**Reset energy of a phase-change cell: what does one change do?**

**Lecturer:** Take a model phase-change mushroom cell with one temperature, thermal resistance Rth to its surroundings and heat capacity C. A constant-power pulse of 50 ns starts at an ambient of 300 K and just reaches melting at its end. Assumed values are Rth = 4 × 10⁶ K/W, C = 5 × 10⁻¹⁵ J/K and a melting temperature of 900 K. Rth and C stay constant, and no latent heat is supplied. E is the heat put into the cell during the pulse. Now change one thing at a time:

(a) double the pulse width t
(b) double Rth
(c) double C
(d) raise the ambient to 350 K

In each case the power is reset so that melting is again just reached at the end. Which way does E move, and how far?

**Student:** (a) is easy. Twice the time, twice the energy.

**Lecturer:** At the old power, the cell melts at the old pulse end and would be hotter still at the new one. So what happens to the power?

**Student:** It must come down. Less than double, then. But why should E rise at all? The cell needs the same heat to get to melting.

**Lecturer:** Because heat leaks. With θ the rise above ambient and P the power,

C dθ/dt = P − θ/Rth.

With the power off, stored heat decays as e^(−s/τ) after a time s, where τ = Rth C. The equation is linear, so the contributions add: a joule put in at a time s before the pulse end counts as e^(−s/τ) joules at the end. A longer pulse has older joules on average, a smaller fraction survives, and more must be supplied.

**Student:** Then (b) is a fall: a larger Rth makes τ longer, and more heat survives. Half the energy?

**Lecturer:** Halve the power and double Rth, and the steady temperature P Rth is unchanged. But τ has doubled, so at the pulse end the cell is further from that steady value. Half the power falls short, so E drops by less than half.

**Student:** For (c), C doubles, so the heat to be stored doubles. Surely E doubles?

**Lecturer:** The surviving fraction has changed too.

**Student:** Since τ doubled, more survives. So less than double. But could E even fall?

**Lecturer:** No. At fixed P and Rth, a longer τ leaves the cell cooler at the pulse end, so the power must go up.

**Student:** And (d): the ambient rises by 16.7 %, so E falls by 16.7 %.

**Lecturer:** The equation contains the rise above ambient, not the ambient's absolute temperature. E scales with ΔT, melting temperature minus ambient.

**Student:** Fine, signs settled. I want the sizes.

**Lecturer:** Add up the surviving heat at the pulse end:

C ΔT = P ∫₀ᵗ e^(−s/τ) ds = P τ (1 − e^(−t/τ)).

Solve for P and multiply by t:

E = (ΔT/Rth) · t / (1 − e^(−t/τ)).

Here τ = 20 ns, ΔT = 600 K and E = 8.17 × 10⁻¹² J. Write x = t/τ = 2.50 for the unchanged cell. The ratios of new to old energy follow from 1 − e^(−2y) = (1 − e^(−y))(1 + e^(−y)), with y = x in (a) and y = x/2 in (b) and (c):

(a) 2/(1 + e^(−x)) = 1.85: E rises by 84.8 %, to 1.51 × 10⁻¹¹ J.
(b) (1 + e^(−x/2))/2 = 0.643: E falls by 35.7 %, to 5.26 × 10⁻¹² J.
(c) 1 + e^(−x/2) = 1.29: E rises by 28.7 %, to 1.05 × 10⁻¹¹ J.
(d) New ΔT over old ΔT = 0.917: E falls by 8.33 %, to 7.49 × 10⁻¹² J.

**Student:** Why bother with better insulation? I'd halve the pulse width instead.

**Lecturer:** Try it. E = C ΔT · x/(1 − e^(−x)), so at fixed C and ΔT what matters is t/(Rth C).

**Student:** Halving t and doubling Rth both halve x. The same saving! So I win.

**Lecturer:** On energy, it is a draw. Look at the power, E/t. It starts at 1.63 × 10⁻⁴ W. Doubling Rth lowers it to 1.05 × 10⁻⁴ W; halving t raises it to 2.10 × 10⁻⁴ W.

**Student:** If my driver can supply that, I keep halving and the energy goes to zero.

**Lecturer:** How much of a joule can survive?

**Student:** At most the whole joule. So E can't drop below C ΔT.

**Lecturer:** Which is 3.00 × 10⁻¹² J here. As t → 0, E tends to that adiabatic bound while the power grows as C ΔT/t. For t ≫ τ, E approaches ΔT t/Rth, and there your first answer, twice the time for twice the energy, becomes the limit.

The full energy curve levels off at the adiabatic bound for short pulses and joins the straight long-pulse line for long ones; the two limits cross at t = τ = 20 ns, where the full curve lies above both. Plotted is E against the pulse width t, with the power reset each time so that melting is just reached, at fixed Rth = 4 × 10⁶ K/W, C = 5 × 10⁻¹⁵ J/K and ΔT = 600 K.

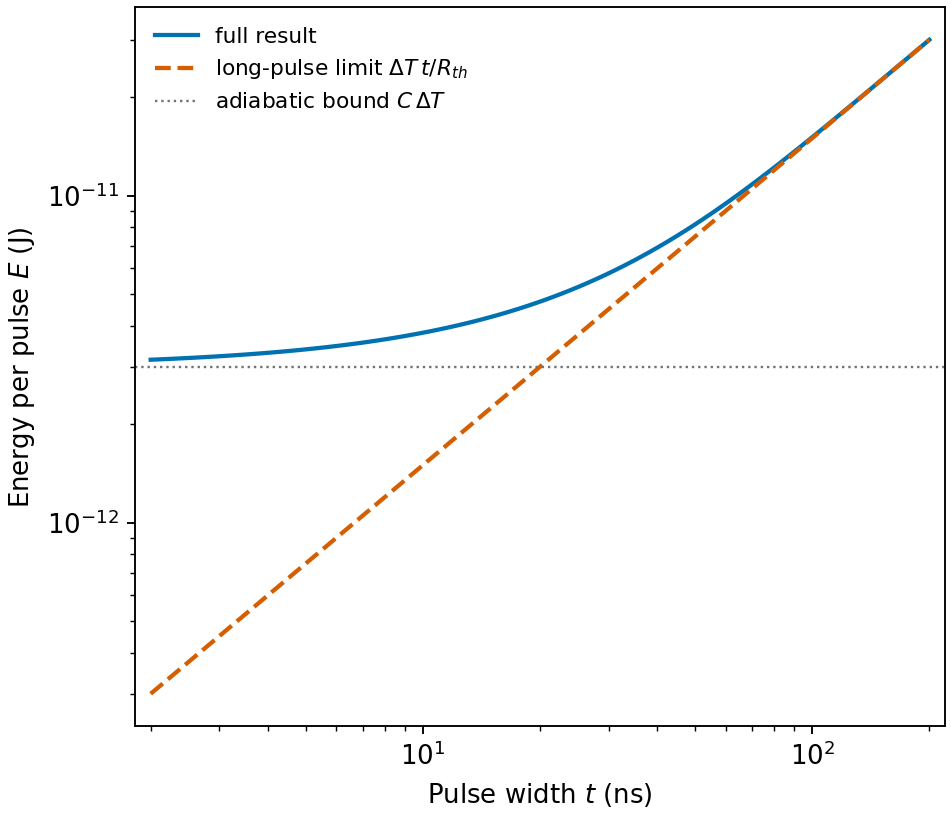

